## Appendix: Response of secondary-electron blur to changes in scattering

### Model

A secondary electron of energy $E_0$ = 30 eV starts isotropically in an unbounded, homogeneous model resist standing in for PMMA. Its step lengths $l_i$ are independent and exponentially distributed with mean $L$. Each step ends in a collision that removes an energy $\Delta$ and deflects the electron with uniform azimuth and mean scattering cosine $g$, where $0<g<1$. Deflections are independent of one another and of the lengths; $L$ and $g$ do not depend on energy. The electron stops at a cutoff $E_c$ after a whole number $n=(E_0-E_c)/\Delta$ of steps.

We assume $L$ = 0.5 nm, $g$ = 0.5, $\Delta$ = 2.5 eV and $E_c$ = 5 eV, so that $n$ = 10. The results describe this model, not PMMA itself.

### Question

The blur $\sigma$ is the rms displacement of the stopping point along one axis. How does it respond when

- **(a)** the density of scatterers rises by 20% at fixed cross-section;
- **(b)** $1-g$ is halved, giving $g'=(1+g)/2$;
- **(c)** $\Delta$ is halved;
- **(d)** $L$, $\Delta$ and $1-g$ are halved together?

### Mean-square displacement

The displacement is $\mathbf R=\sum_i l_i\mathbf u_i$, with unit directions $\mathbf u_i$. Averaging over one deflection multiplies the direction by $g$, so $\langle\mathbf u_i\cdot\mathbf u_j\rangle=g^{|i-j|}$. Also $\langle l_i^2\rangle=2L^2$, and $\langle l_il_j\rangle=L^2$ for $i\ne j$. There are $n-k$ pairs of steps at separation $k\ge1$, hence

$$\langle R^2\rangle=2L^2S_n,\qquad S_n=\sum_{k=0}^{n-1}(n-k)g^k=\frac{n}{1-g}-\frac{g(1-g^n)}{(1-g)^2}.\tag{1}$$

The isotropic start makes the three axes equivalent:

$$\sigma=\sqrt{\langle R^2\rangle/3}=L\sqrt{2S_n/3}.\tag{2}$$

### Predictions by reasoning

**(a) The blur shrinks.** The mean free path is inversely proportional to density and $S_n$ is unchanged, so $\sigma$ falls in inverse proportion to density.

**(b) The blur grows, by less than $\sqrt2$.** Directions persist longer, and every term of $S_n$ with $k\ge1$ increases. The factor $1/(1-g)$ doubles, but $(1-g)S_n=n-\sum_{k=1}^{n}g^k$ decreases, so $S_n$ less than doubles.

**(c) The blur grows, by more than $\sqrt2$.** The number of steps doubles. Two uncorrelated halves would double $\langle R^2\rangle$, and their directional correlation adds to this:

$$S_{2n}-2S_n=\frac{g(1-g^n)^2}{(1-g)^2}>0.$$

The Cauchy–Schwarz inequality, applied to the two halves, caps the factor in $\sigma$ at 2.

**(d) The blur shrinks slightly.** With the transport length $\ell=L/(1-g)$, Eq. (1) becomes

$$\langle R^2\rangle=2\ell^2\left[n(1-g)-g(1-g^n)\right].$$

Both $\ell$ and $n(1-g)$ are unchanged, so the response comes from the subtracted term. Dropping $g^n$ and $(g')^{2n}$, both below 1/100 here, gives the ratio to the reference blur $\sigma_0$:

$$\frac{\sigma}{\sigma_0}\approx\sqrt{\frac{n(1-g)-g'}{n(1-g)-g}}<1.$$

### Calculation

Equations (1) and (2) give $\sigma_0$ = 1.73 nm and the following responses.

| Change | Predicted $\sigma/\sigma_0$ | Calculated $\sigma/\sigma_0$ | $\sigma$ (nm) | Response (%) |
|---|---|---|---|---|
| (a) | 0.833 | 0.833 | 1.44 | -16.7 |
| (b) | between 1 and $\sqrt2$ | 1.26 | 2.19 | +26.2 |
| (c) | between $\sqrt2$ and 2 | 1.45 | 2.52 | +45.3 |
| (d) | about 0.972 | 0.972 | 1.68 | -2.8 |

Halving the energy loss has the largest effect. Change (d) has the smallest, although it doubles the number of collisions, because it preserves both the mean path length $nL$ and the transport length $\ell$.

A scale factor $s$ extends the four changes in the figure, multiplying the density in (a) and dividing $1-g$ in (b), $\Delta$ in (c), and $L$, $\Delta$ and $1-g$ together in (d); the other parameters keep their reference values, and Eq. (1) is continued smoothly between whole $n$. The vertical lines mark the tabulated cases, $s$ = 1.2 for (a) and $s=2$ for the rest. As $s$ grows, the blur falls as $1/s$ in (a), begins to level off in (b), keeps rising roughly as $\sqrt{s}$ in (c), and stays just below $\sigma_0$ in (d).

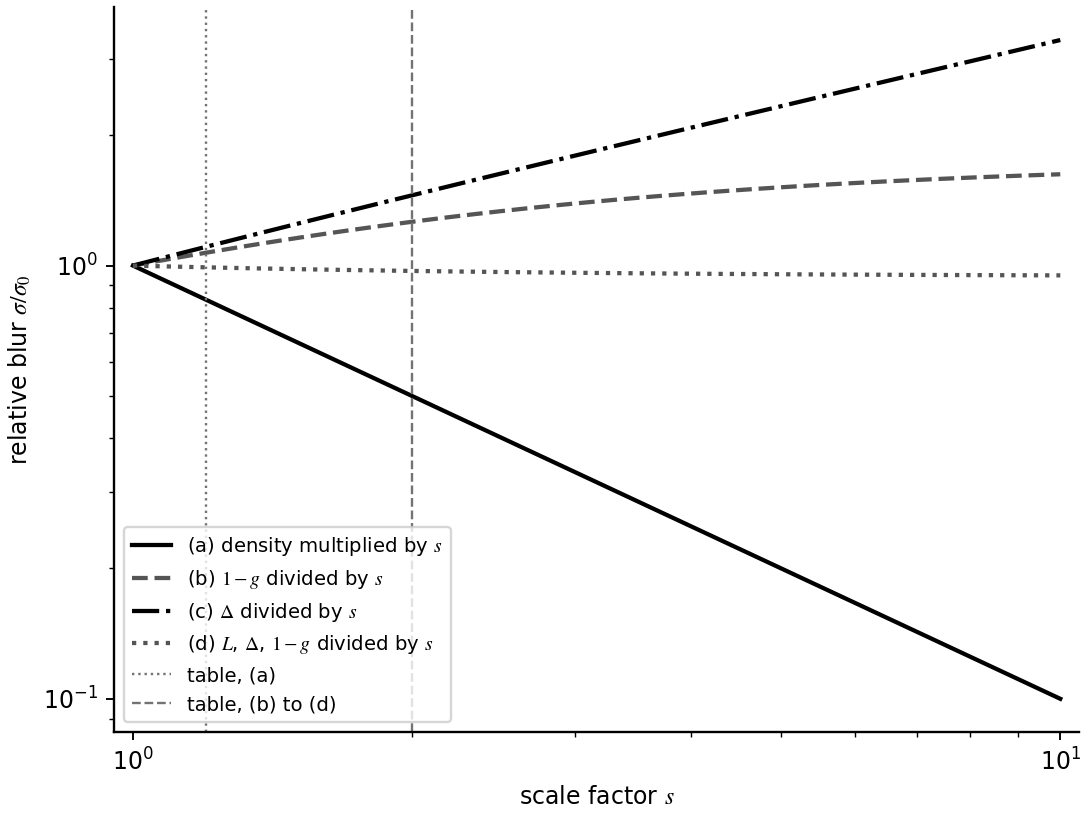

